# Exciton $\langle 1/r\rangle$ and $\langle 1/r^2\rangle$ from parameter derivatives: a wrong attempt and its repair

**The attempt in section 2 is wrong.** It converts hydrogenic averages to laboratory units with the Bohr radius $a_0$, which leaves the reduced mass and the dielectric constant out of the length scale. The correct result is equation (6).

## 1. Model and conventions

An electron and a hole with isotropic parabolic bands and reduced mass $\mu$ attract each other in a medium of constant relative permittivity $\varepsilon$. The medium is treated as a continuum, which presupposes a pair larger than the lattice constant. In SI units, the radial Hamiltonian of this Wannier exciton is

$$
H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dr^2}+\frac{\hbar^2 l(l+1)}{2\mu r^2}-\frac{Z\kappa}{r},\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0\varepsilon}. \tag{1}
$$

It acts on the real function $u(r)=rR(r)$, where $R$ is the radial wavefunction and $\int_0^\infty u^2\,dr=1$. We call its three terms the radial kinetic energy $T_r$, the centrifugal energy $T_l$ and the potential energy $V$. The strength $Z>0$ is kept as a variable for differentiation and equals 1 for the exciton.

Energies are measured from the dissociation threshold. A bound state with $n_r$ radial nodes has $n=n_r+l+1$, so the p series has $l=1$ and $n\ge2$. With the free-electron mass $m_e$, the Bohr radius is $a_0=4\pi\varepsilon_0\hbar^2/(m_e e^2)$ and the hartree is $E_h=\hbar^2/(m_e a_0^2)$.

For Cu₂O we use two compiled values: the static dielectric constant 7.5 (Kavoulakis 1997, temperature not stated) and the lattice constant 4.27014 Å (Rimmer 2014, 300 K). The reduced mass is an assumed parameter, $\mu/m_e$ = 0.4. The exciton energies and lengths below therefore belong to this model.

The Hellmann–Feynman theorem states that $\partial E/\partial\lambda=\langle\partial H/\partial\lambda\rangle$ for a normalised, nondegenerate eigenstate that depends smoothly on a parameter $\lambda$, provided the boundary terms from integration by parts vanish.

## 2. The wrong attempt

**Line A.** The exciton levels are hydrogenic, with a rescaled energy unit:

$$
E=-\frac{Z^2E_X}{2(n_r+l+1)^2},\qquad E_X=\frac{\mu}{m_e\varepsilon^2}\,E_h .
$$

**Line B.** In units of $E_X$, and with a dimensionless radius $\rho$, the Hamiltonian and its eigenvalues are

$$
h=-\frac12\frac{d^2}{d\rho^2}+\frac{l(l+1)}{2\rho^2}-\frac{Z}{\rho},\qquad \mathcal E=-\frac{Z^2}{2(n_r+l+1)^2}. \tag{2}
$$

**Line C.** Differentiating with respect to $Z$ and $l$ gives $\langle1/\rho\rangle=Z/n^2$ and $\langle1/\rho^2\rangle=Z^2/[n^3(l+\tfrac12)]$.

**Line D.** "Equation (2) is hydrogen in atomic units, and the atomic unit of length is the Bohr radius, so $r=a_0\rho$."

**Line E.** Hence

$$
\left\langle\frac1r\right\rangle=\frac{Z}{n^2a_0},\qquad \left\langle\frac1{r^2}\right\rangle=\frac{Z^2}{n^3(l+\frac12)a_0^2}\qquad\textbf{(wrong for the exciton)}.
$$

For the 2p state the attempt gives a binding energy $|E|$ of 24.2 meV, together with the wrong averages $\langle1/r\rangle$ = 4.72 nm⁻¹ and $\langle1/r^2\rangle$ = 29.8 nm⁻².

## 3. The symptom

**The pair is too small for the model.** Line E puts the 2p length $1/\langle1/r\rangle$ at 2.12 Å, below the lattice constant. This conflicts with the continuum premise. Two further checks show that line E also contradicts the Hamiltonian (1) itself.

**The virial theorem fails.** A bound eigenstate in a $1/r$ potential obeys $2\langle T_r+T_l\rangle=-\langle V\rangle$, and hence $\langle V\rangle=2E$. For 2p, line A then requires $\langle V\rangle$ = −48.4 meV. Line E gives instead

$\langle V\rangle=-\kappa/(4a_0)$ = −907 meV.

**The radial kinetic energy comes out negative.** With this potential energy, the total kinetic energy $E-\langle V\rangle$ is 0.883 eV. Yet line E makes the centrifugal part $\langle T_l\rangle=\hbar^2/(12\mu a_0^2)$ equal to 5.67 eV, which leaves −4.79 eV for $\langle T_r\rangle$. That is impossible, because integration by parts gives

$$
\langle T_r\rangle=\frac{\hbar^2}{2\mu}\int_0^\infty\left(\frac{du}{dr}\right)^2dr>0 .
$$

## 4. The faulty line

The fault is in **line D**. To see it, put $r=b\rho$ in (1) with an undetermined length $b$, and divide by the energy unit of line A, which can be written $E_X=\mu\kappa^2/\hbar^2$:

$$
\frac{H}{E_X}=\left(\frac{a_X}{b}\right)^2\left[-\frac12\frac{d^2}{d\rho^2}+\frac{l(l+1)}{2\rho^2}\right]-\frac{a_X}{b}\,\frac{Z}{\rho}, \tag{3}
$$

where

$$
a_X=\frac{\hbar^2}{\mu\kappa}=s\,a_0,\qquad s=\frac{\varepsilon m_e}{\mu}. \tag{4}
$$

Equation (3) reduces to (2) when $b=a_X$. Writing down line B had thus already fixed the unit of length as the exciton Bohr radius $a_X$. The choice $b=a_0$ leaves a factor $s^2$ on the kinetic terms and a factor $s$ on the potential, so the averages of line C do not refer to the variable $r/a_0$.

## 5. The mended derivation

**Scale.** Set $r=a_X\rho$, so that $H=E_Xh$.

**Find the spectrum for continuous $l$.** A derivative with respect to $l$ needs eigenvalues between the integers. Take real $l>-\tfrac12$ and the solution that starts as $\rho^{l+1}$ at the origin. Write $\mathcal E=-\beta^2/2$ with $\beta>0$, and

$$
u=\rho^{l+1}e^{-\beta\rho}\sum_{k\ge0}c_k\rho^k .
$$

Matching powers of $\rho$ in $hu=\mathcal Eu$ gives

$$
c_{k+1}=\frac{2[\beta(k+l+1)-Z]}{(k+1)(k+2l+2)}\,c_k .
$$

If the series does not terminate, $c_{k+1}/c_k$ behaves as $2\beta/k$ at large $k$. The sum then grows as $e^{2\beta\rho}$ times a power of $\rho$, and $u$ cannot be normalised. Termination at $k=n_r$ requires $\beta=Z/(n_r+l+1)$. This proves the eigenvalue in (2) without assuming that $l$ is an integer.

**Check the boundary terms.** The term to be dropped in the Hellmann–Feynman theorem is proportional to $u\,\partial_\lambda u'-u'\,\partial_\lambda u$, where the prime means $d/d\rho$. It decays exponentially at infinity. At the origin it goes as $\rho^{2l+1}$ for $\lambda=l$, and as a higher power for $\lambda=Z$, so it vanishes for $l>-\tfrac12$.

**Differentiate at fixed $n_r$.** The integer $n_r$ cannot change along a smooth family of states, so $\partial n/\partial l=1$. The two derivatives are

$$
\frac{\partial\mathcal E}{\partial Z}=-\frac{Z}{n^2}=-\left\langle\frac1\rho\right\rangle,\qquad
\frac{\partial\mathcal E}{\partial l}=\frac{Z^2}{n^3}=\left(l+\tfrac12\right)\left\langle\frac1{\rho^2}\right\rangle, \tag{5}
$$

which confirms line C.

**Restore the units.** With $r=a_X\rho$, the bound states of (1) have

$$
\boxed{\left\langle\frac1r\right\rangle=\frac{Z}{n^2a_X},\qquad \left\langle\frac1{r^2}\right\rangle=\frac{Z^2}{n^3(l+\frac12)a_X^2},\qquad a_X=\frac{\varepsilon m_e}{\mu}\,a_0 .} \tag{6}
$$

Line E is the special case $s=1$, which includes an electron bound to a fixed charge in vacuum.

**Repeat the checks.** Since $\kappa/a_X=E_X$, equation (6) gives $\langle V\rangle=-Z^2E_X/n^2=2E$, as the virial theorem demands. For 2p it gives $\langle T_l\rangle=\tfrac23|E|$, leaving the positive value $\langle T_r\rangle=\tfrac13|E|$. Direct integration with the $Z=1$ function $u\propto r^2e^{-r/(2a_X)}$ yields $\langle1/r\rangle=1/(4a_X)$ and $\langle1/r^2\rangle=1/(12a_X^2)$, in agreement with (6).

## 6. Size of the error in the Cu₂O model

The inputs of section 1 give $s$ = 18.75, $a_X$ = 0.992 nm and $E_X$ = 194 meV. For the p series, (6) becomes $\langle1/r\rangle=1/(n^2a_X)$ and $\langle1/r^2\rangle=2/(3n^3a_X^2)$.

| State | Binding energy (meV) | $\langle1/r\rangle$, wrong (nm⁻¹) | $\langle1/r\rangle$, correct (nm⁻¹) | $\langle1/r^2\rangle$, wrong (nm⁻²) | $\langle1/r^2\rangle$, correct (nm⁻²) |
|---|---|---|---|---|---|
| 2p | 24.2 | 4.72 | 0.252 | 29.8 | 0.0846 |
| 3p | 10.8 | 2.10 | 0.112 | 8.82 | 0.0251 |
| 4p | 6.05 | 1.18 | 0.0630 | 3.72 | 0.0106 |
| 5p | 3.87 | 0.756 | 0.0403 | 1.90 | 0.00542 |

The attempt overestimates $\langle1/r\rangle$ by the factor $s$ = 18.75 and $\langle1/r^2\rangle$ by $s^2$ = 352. The corrected 2p length $1/\langle1/r\rangle$ is 3.97 nm, or 9.3 lattice constants, which removes the conflict with the continuum premise.

Both omissions contribute. Restoring $\varepsilon$ in the radius but keeping $m_e$ leaves the two averages too large by factors of 2.5 and 6.25. Restoring $\mu$ but omitting $\varepsilon$ leaves factors of 7.5 and 56.25.

None of these factors depends on $n$ or $l$, so ratios between members of the series cannot reveal the slip. Neither can the combination $\langle1/r^2\rangle/\langle1/r\rangle^2=n/(l+\tfrac12)$, from which the length unit cancels. The virial check reveals it because it compares a length with an energy: line E gives $\langle V\rangle/(2E)=s$, where (6) gives 1.

The correct length $1/\langle1/r\rangle=n^2a_X$ is compared here with the $n^2a_0$ of line E and with the two partial repairs, for $Z=1$, $\varepsilon$ = 7.5 and $\mu/m_e$ = 0.4, with $n$ drawn as a continuous variable. On logarithmic axes the four lines are parallel, so the slip changes the size of every state by the same factor, $s$ = 18.75 for line E, and leaves the $n^2$ law intact. Among the p states of line E, only 2p falls below the lattice constant of 0.427 nm, although the higher ones are wrong by just as large a factor.

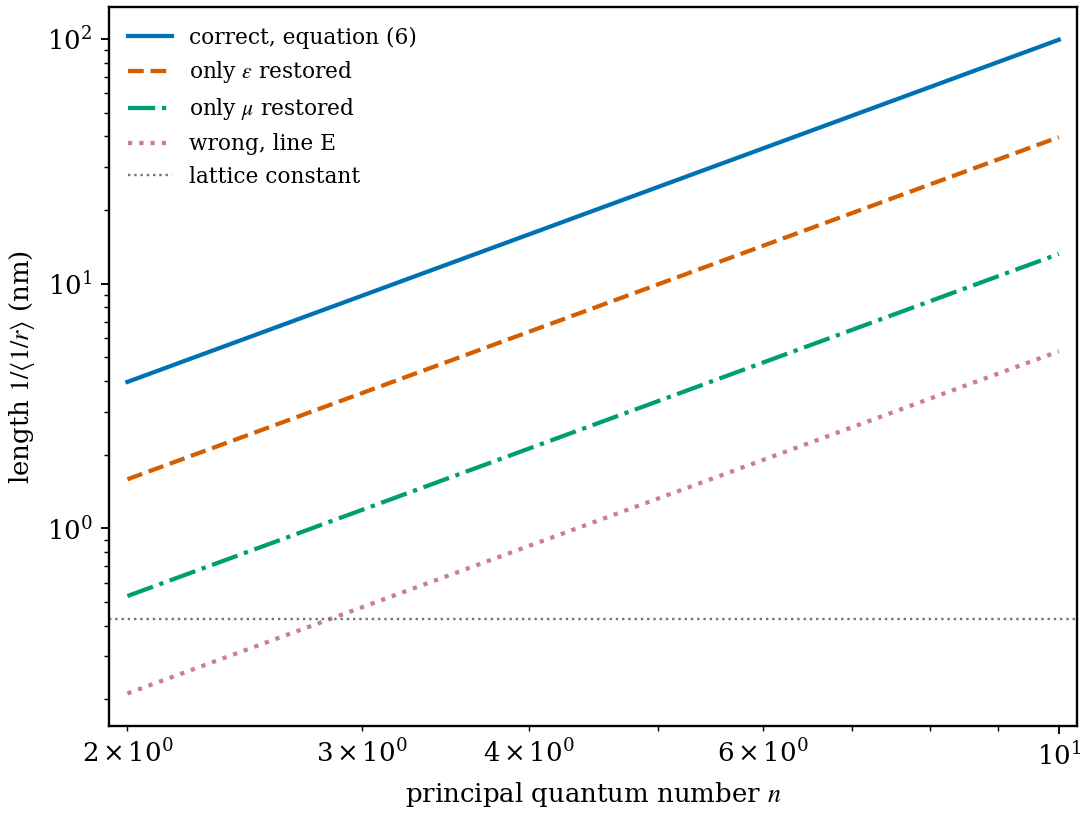

